# Random twisting of a hole: what if the kicks remember each other?

## The model and its result

A narrow hole is etched downward through an oxide-nitride stack. Let $z$ be the depth below the top of the stack, $x(z)$ the sideways displacement of the hole axis along one fixed lateral direction, and $t=dx/dz$ its slope. The model is

$$\frac{dt}{dz}=-\frac{t}{l}+\eta(z),\qquad x(0)=0,\quad t(0)=0 .$$

The first term makes the hole forget its slope over the memory length $l$. The second is a random kick per unit depth, with mean zero. Both $l$ and the statistics of $\eta$ are taken as uniform in depth. Averages $\langle\cdot\rangle$ run over many holes.

If the kicks are white noise of strength $q$, the lateral variance is

$$\sigma_0^2(z)=q\,l^2\left[z-2l\left(1-e^{-z/l}\right)+\frac l2\left(1-e^{-2z/l}\right)\right].$$

It behaves as $qz^3/3$ for $z\ll l$ and as $ql^2z$ for $z\gg l$.

This guide examines one assumption, the whiteness of the kicks. White noise means that kicks at two different depths are uncorrelated, however close the depths are. In a layered stack, a cause of tilt may instead persist over some finite depth.

**The setting.** The model represents a cold oxide-nitride etch with $l=$ 3 µm. Temperature does not appear in the equations; the etch conditions enter through $l$ and the kick statistics. Three further parameters are assumed:

- kick strength $q=$ 2 × 10⁻⁶ µm⁻¹;
- final depth $z=$ 6 µm;
- correlation length of the kicks $a=$ 60 nm, set equal to the assumed thickness of one oxide-nitride pair.

With white kicks, the slope variance settles at $ql/2$ deep in the hole. The root-mean-square slope is then 0.00173, which is the sense in which $q$ is small here.

## Step 1: find the place where whiteness enters

Solve for the slope first:

$$t(z)=\int_0^z e^{-(z-s)/l}\,\eta(s)\,ds .$$

Integrate once more over depth. A kick at depth $s$ displaces the axis at depth $z$ by an amount that depends on the distance $u=z-s$ between them:

$$x(z)=\int_0^z K(z-s)\,\eta(s)\,ds,\qquad K(u)=\int_0^u e^{-w/l}\,dw=l\left(1-e^{-u/l}\right).$$

> **Pause and predict.** Has whiteness been used yet? If not, which operation will need it?

It has not been used. The equation is linear, so this solution holds for any integrable kick history. The statistics enter when $x$ is squared and averaged. Write the covariance of the kicks as $\langle\eta(s)\eta(s')\rangle=C(|s-s'|)$. Then

$$\sigma^2(z)=\int_0^z\!\!\int_0^z K(u)\,K(v)\,C(|u-v|)\,du\,dv .$$

White noise sets $C=q\,\delta(u-v)$. The delta function removes one integral and leaves

$$\sigma_0^2=q\int_0^z K(u)^2\,du ,$$

which is the result quoted at the start. Whiteness therefore enters at one point: the replacement of a double integral by a single one.

## Step 2: give the kicks a finite correlation length

Replace the delta function by

$$C(r)=\frac{q}{2a}\,e^{-r/a},\qquad r=|s-s'| .$$

The prefactor is a convention. It makes the integral of $C$ over all separations, positive and negative, equal to $q$. White noise of strength $q$ is recovered as $a\to0$, so $q$ can be held fixed while $a$ is switched on.

> **Pause and predict.** At fixed $q$, does a small $a$ raise or lower the lateral variance? Consider a kick deep inside the stack and a kick at the top. How many correlated partners does each have?

Count the partners. The total correlation of a kick at depth $s$ with all kicks in the hole, divided by $q$, is

$$\frac1q\int_0^z C(|s-s'|)\,ds'=1-\frac12e^{-s/a}-\frac12e^{-(z-s)/a}.$$

Far from both ends this is close to 1, as for white noise. At the top, half is missing because no stack lies above to supply partners. Half is missing at the bottom too, but a kick at the bottom has had no distance over which to act: $K(0)=0$. The top is different, since its kicks carry the largest weight, $K(z)$. The count predicts a lower variance, with the loss coming from the top edge.

Its size can be estimated at once. Multiply the missing fraction near the top by the weight there:

$$q\,K(z)^2\int_0^\infty\frac12e^{-s/a}\,ds=\frac{q\,a}{2}\,K(z)^2 .$$

The next step derives this loss without the estimate.

## Step 3: derive the first correction

The double integral is symmetric in $u$ and $v$. Take the half with $v>u$, set $v=u+r$, and double it:

$$\sigma^2=2\int_0^z C(r)\,G(r)\,dr,\qquad G(r)=\int_0^{z-r}K(u)\,K(u+r)\,du .$$

The function $G(r)$ is the overlap of the response with a shifted copy of itself. For $a$ much smaller than both $z$ and $l$, the factor $C(r)$ selects small $r$, so expand $G$ about $r=0$.

> **Pause and predict.** An overlap of a function with itself over the whole line is even in the shift, and for a smooth function it has no linear term. Should $G$ have one here?

It should, because the response is cut off at $u=z$, where it is not zero. Differentiate, including the moving upper limit:

$$G'(0)=-K(z)^2+\int_0^zK(u)\,K'(u)\,du=-K(z)^2+\frac12K(z)^2=-\frac12K(z)^2 ,$$

where $K(0)=0$ was used. The two moments needed are

$$2\int_0^\infty C(r)\,dr=q,\qquad 2\int_0^\infty r\,C(r)\,dr=q\,a .$$

Extending the upper limit from $z$ to infinity changes these moments by terms that carry the factor $e^{-z/a}$. At fixed $z$ such terms vanish faster than any power of $a$ as $a\to0$. Hence

$$\sigma^2=q\,G(0)+q\,a\,G'(0)+O(a^2),$$

and, since $qG(0)=\sigma_0^2$,

$$\boxed{\;\sigma^2(z)=\sigma_0^2(z)-\frac{q\,a\,l^2}{2}\left(1-e^{-z/l}\right)^2+O(a^2)\;}$$

This agrees with the partner count in both sign and factor.

## Step 4: check the next order

Use the dimensionless quantities $\zeta=z/l$, $\varepsilon=a/l$, $\rho=r/l$ and $E=e^{-\zeta}$. The overlap integral can be done in full:

$$\frac{G}{l^3}=g(\rho)=\zeta-1+E-\rho-\frac12e^{-\rho}+\left(E-\frac{E^2}{2}\right)e^{\rho}.$$

With the substitution $\rho=\varepsilon y$, the variance for exponential correlation becomes a single integral:

$$\sigma^2=q\,l^3\int_0^{\zeta/\varepsilon}e^{-y}\,g(\varepsilon y)\,dy .$$

Because $\int_0^\infty e^{-y}y^n\,dy=n!$, the term of order $\varepsilon^n$ has the coefficient $g^{(n)}(0)$, the $n$th derivative at zero.

> **Pause and predict.** The first derivative at zero is $-\tfrac12(1-E)^2$. Work out the second derivative before reading on.

The second derivative removes the constant and linear terms and leaves the exponential terms as they were:

$$g''(0)=-\frac12+E-\frac{E^2}{2}=-\frac12(1-E)^2 .$$

It equals the first derivative. The second-order term is therefore the first-order term multiplied by $a/l$, which is 0.020 in this setting.

## Step 5: how large is the correction here?

Divide the first correction by the white-noise variance. With

$$B(\zeta)=\zeta-2(1-E)+\frac12(1-E^2),\qquad \sigma_0^2=q\,l^3B(\zeta),$$

the fractional reduction of the variance is

$$\delta=\frac{\sigma_0^2-\sigma^2}{\sigma_0^2}\approx\frac{a}{l}\,\frac{(1-E)^2}{2B(\zeta)} .$$

The strength $q$ has cancelled. A smaller $q$ lowers the variance but leaves the fractional correction unchanged.

> **Pause and predict.** Where does the correction matter more, relative to the variance: near the top or deep in the hole?

Take the two limits. For $a\ll z\ll l$, the numerator $(1-E)^2$ tends to $\zeta^2$ and $B$ to $\zeta^3/3$. For $z\gg l$, they tend to $1$ and $\zeta$. Thus

$$\delta\to\frac{3a}{2z}\quad(a\ll z\ll l),\qquad \delta\to\frac{a}{2z}\quad(a\ll l\ll z).$$

In both limits the correction fades as $1/z$, with a coefficient three times smaller in the deep regime. The edge loss is proportional to $K(z)^2$ and the variance to $\int_0^zK(u)^2\,du$. For $z\ll l$ the response is $K(u)\approx u$, and the ratio of the two is $3/z$. For $z\gg l$ the response is $K(u)\approx l$ over most of the hole, and the ratio is $1/z$.

The table evaluates the model at several depths. The row at 12 µm belongs to a hypothetical deeper hole with the same parameters. The last column comes from numerical evaluation of the single integral in Step 4, with no expansion in $a$. The depths other than 6 µm are chosen for illustration.

| Depth (µm) | White-noise $\sigma_0$ (nm) | Reduction of variance, first order (%) | Reduction of variance, full integral (%) |
|---|---|---|---|
| 0.6 | 0.353 | 14.3 | 14.2 |
| 3 | 3.01 | 2.38 | 2.42 |
| 6 | 6.41 | 0.982 | 1.00 |
| 12 | 11.7 | 0.380 | 0.387 |

At the final depth of 6 µm, the variance falls by 0.982 % to first order. The standard deviation is the square root of the variance, so its fractional change is half as large to the same order. The white-noise value of 6.41 nm is lowered by 0.031 nm.

For these assumed parameters, whiteness is thus a safe simplification for the displacement at the bottom: by the full integral, the variance changes by 1.00 %. At 0.6 µm the same correlation length removes 14.2 % of the variance. A fit of the $z^3$ law to the upper part of the hole would therefore be more sensitive to the assumption than a prediction at the bottom.

## Step 6: ask what was held fixed

The comparison so far kept $q$ the same with and without correlation. Suppose instead that $q$ is inferred from the settled slope variance $s^2$, the value reached for $z\gg l$ and $z\gg a$.

> **Pause and predict.** For the same $s^2$, will the correlated model need a larger or a smaller $q$ than the white one?

The slope responds to a kick as $e^{-u/l}$. The overlap of this response with its shifted copy is $(l/2)e^{-r/l}$, so

$$s^2=2\int_0^\infty\frac{q}{2a}e^{-r/a}\,\frac l2e^{-r/l}\,dr=\frac{q\,l}{2\,(1+a/l)} .$$

Correlation lowers the settled slope variance at fixed $q$. To match a given $s^2$, the correlated model needs a $q$ larger by the factor $1+a/l$. The fractional change of the lateral variance, relative to the white model matched to the same $s^2$, is now

$$\frac{\sigma^2-\sigma_0^2}{\sigma_0^2}\approx\frac al-\frac al\,\frac{(1-E)^2}{2B}=\frac al\,\frac{h(\zeta)}{B(\zeta)},\qquad h(\zeta)=\zeta-2+3E-E^2 .$$

The sign of $h$ decides the sign of this first-order change. Its derivative factorises:

$$h'(\zeta)=1-3E+2E^2=(1-E)(1-2E).$$

Starting from $h(0)=0$, the function falls until $\zeta=\ln2$ and then rises without bound. It therefore has a single positive zero, at $\zeta=$ 1.15. For $l=$ 3 µm this is a depth of 3.45 µm. To first order in $a$, correlated kicks give a smaller lateral variance than the matched white model above that depth and a larger one below it.

At 6 µm the change is an increase of 1.02 % to first order, where the comparison at fixed $q$ gave a decrease of 0.982 %. The full integral gives an increase of 0.979 %. A statement about the effect of correlated kicks is thus incomplete until it names the quantity held fixed.

The curve for matched $s^2$ crosses zero at a depth of 3.45 µm, whereas the curve for fixed $q$ rises towards zero but stays below it throughout. Plotted against depth is the first-order fractional change of the lateral variance relative to the white model, with $l=$ 3 µm and $a=$ 60 nm held fixed.

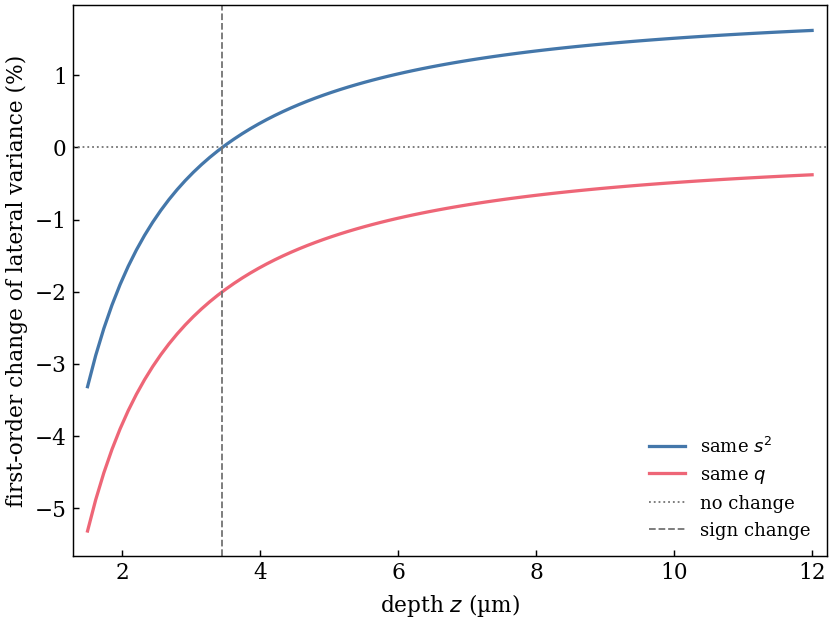

## Try it yourself: one kick per layer pair

Let $\eta$ be constant within each oxide-nitride pair of thickness $b$, with variance $q/b$ and independent values in different pairs. Let the position of the pair boundaries relative to the top of the hole be uniformly random from hole to hole. What is the first correction at fixed $q$?

**Step A.** Two depths separated by $r<b$ lie in the same pair with probability $1-r/b$. Hence $C(r)=(q/b)(1-r/b)$ for $r<b$, and zero beyond. Its integral over all separations is $q$, as required.

**Step B.** The expansion in Step 3 used the covariance through its moments alone. For a general short-ranged $C$ of total strength $q$,

$$\sigma^2\approx\sigma_0^2-K(z)^2\int_0^\infty r\,C(r)\,dr .$$

**Step C.** For the layered kicks the integral is $qb/6$; for the exponential covariance it was $qa/2$. With $b=a$ the correction is one third as large. At 6 µm and $b=$ 60 nm, the variance falls by 0.327 % to first order.

The shape of the covariance thus changes the coefficient through its first moment, while the dependence on depth, $K(z)^2$, stays the same.